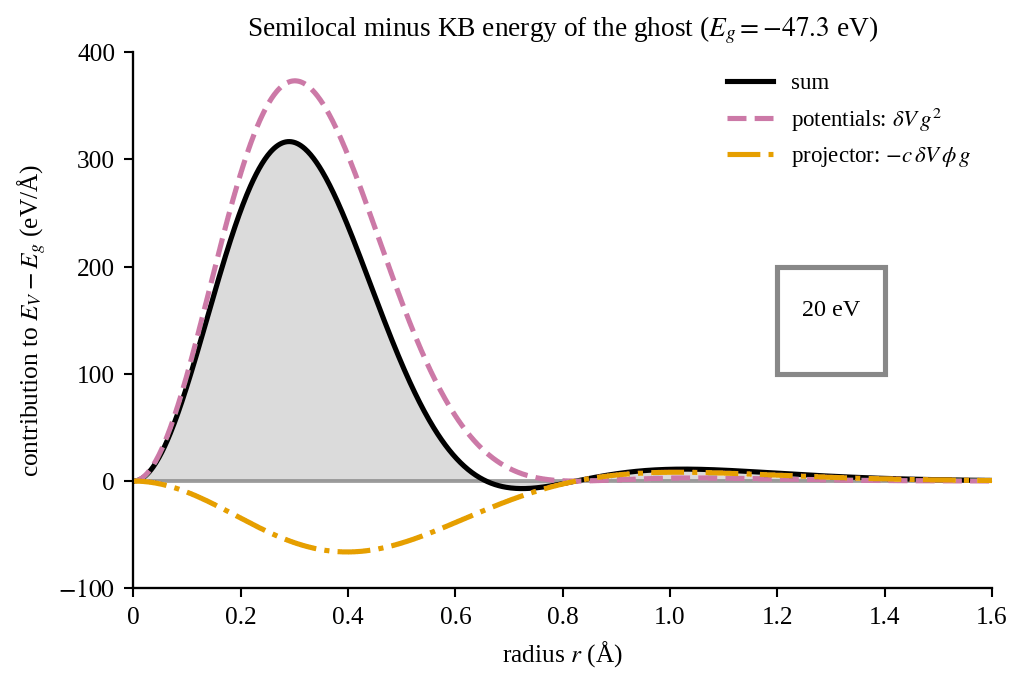

**What is drawn**

The graph has one panel. The horizontal axis is the radius $r$, from 0 to 1.6 Å. The vertical axis runs from −100 to 400 eV/Å and gives the contribution of each radius to an energy difference, $E_V - E_g$. A thin grey line marks zero. Three curves start there at the nucleus and have nearly returned to it at the right edge.

The pink dashed curve, "potentials", is the tallest. It rises to about 373 eV/Å near 0.30 Å, falls, and touches zero a little beyond 0.8 Å without going below. A barely visible rise of about 3 eV/Å follows.

The orange dash-dotted curve, "projector", first goes down. It forms a broad trough, about −66 eV/Å deep at 0.40 Å, then crosses zero at the radius where the pink curve touches it. Beyond that it has a low hump of about 8 eV/Å near 1.0 Å.

The black solid curve is their sum, with grey shading between it and zero. It peaks at about 316 eV/Å near 0.29 Å and crosses zero near 0.66 Å. A shallow dip to −7 eV/Å follows, then a second crossing where the other two curves meet, and a low hump of about 11 eV/Å near 1.0 Å.

In the empty space at the right stands a grey square outline, 0.2 Å wide and 100 eV/Å high, labelled "20 eV". It is a unit of area. Heights for measuring the other areas, in eV/Å, are:

| $r$ (Å) | black | orange |
|---|---:|---:|
| 0.1 | 90 | −10 |
| 0.2 | 250 | −35 |
| 0.3 | 315 | −57 |
| 0.4 | 240 | −66 |
| 0.5 | 110 | −58 |
| 0.6 | 20 | −39 |
| 0.7 | −6 | −18 |
| 0.8 | −2 | −3 |

**What the curves stand for**

The system is a model: one electron in fixed spherical potentials with round parameters, representing no particular material. Its s-wave pseudopotential can be applied in two ways. The semilocal form acts on every s function with the s potential $V_s$. The Kleinman–Bylander (KB) form uses a deeper local potential $V_\text{loc}$, here that of the d channel, and repairs the difference $\delta V = V_s - V_\text{loc}$ with one projector. The repair is exact for the reference orbital $\phi$, at −5.2 eV.

The KB operator also has a spurious s state below the reference, a ghost. Its normalised radial function is $g$ and its level is $E_g = -47.3$ eV. $E_V$ is the expectation value of the semilocal operator in this same $g$. The number $c$ measures how strongly the projector, built from $\delta V\phi$, responds to $g$, relative to its response to $\phi$.

Since both energies belong to one function, the kinetic energy cancels. The pink curve is the repulsion that $V_s$ adds to the local potential; the orange curve subtracts what the KB projector had already supplied.

**Estimating the semilocal energy**

$E_V$ is not plotted, but the shaded area leads to it. For the main hill, add the six positive black heights and multiply by their spacing:

$$0.1\ \text{Å}\times(90+250+315+240+110+20)\ \text{eV/Å}\approx 103\ \text{eV}.$$

The dip removes about 1 eV and the outer hump adds about 4 eV. The signed area is therefore near 106 eV, or a little over five of the grey squares, and

$$E_V \approx -47.3 + 106 \approx 59\ \text{eV}.$$

A state that the KB operator binds more deeply than any other s state has a large positive energy under the semilocal operator. This matters when orbitals are generated with one form and then used in quantum Monte Carlo with the other.

The orange heights tell how much of the missing repulsion the projector had supplied. Sum them in the same way and let the outer hump cancel between 3 and 4 eV of the trough. The remaining magnitude lies between one and one and a half squares. Adding it to the black area gives the full repulsion under the pink curve, of which the projector provided only a small part. A single projector fixed by $\phi$ leaves this compact state largely in the d well.

**Two zeros with different meanings**

The black curve is also the local energy $E_L(r)$, measured from $E_g$ and weighted by the radial density:

$$\text{black}=(E_L-E_g)\,g^2.$$

At the first crossing, near 0.66 Å, the pink and orange contributions cancel while $g$ is finite, so $E_L$ equals −47.3 eV there.

The second crossing is the node of $g$. The pink curve touches zero because it contains $g^2$; the orange one crosses because it contains $g$ once. Near the node the black curve vanishes linearly but the density quadratically, so their ratio diverges. The signs of the black curve give the direction: $E_L$ plunges to $-\infty$ on approach from inside and comes down from $+\infty$ outside. A place that contributes nothing to the mean energy is where the local energy is unbounded.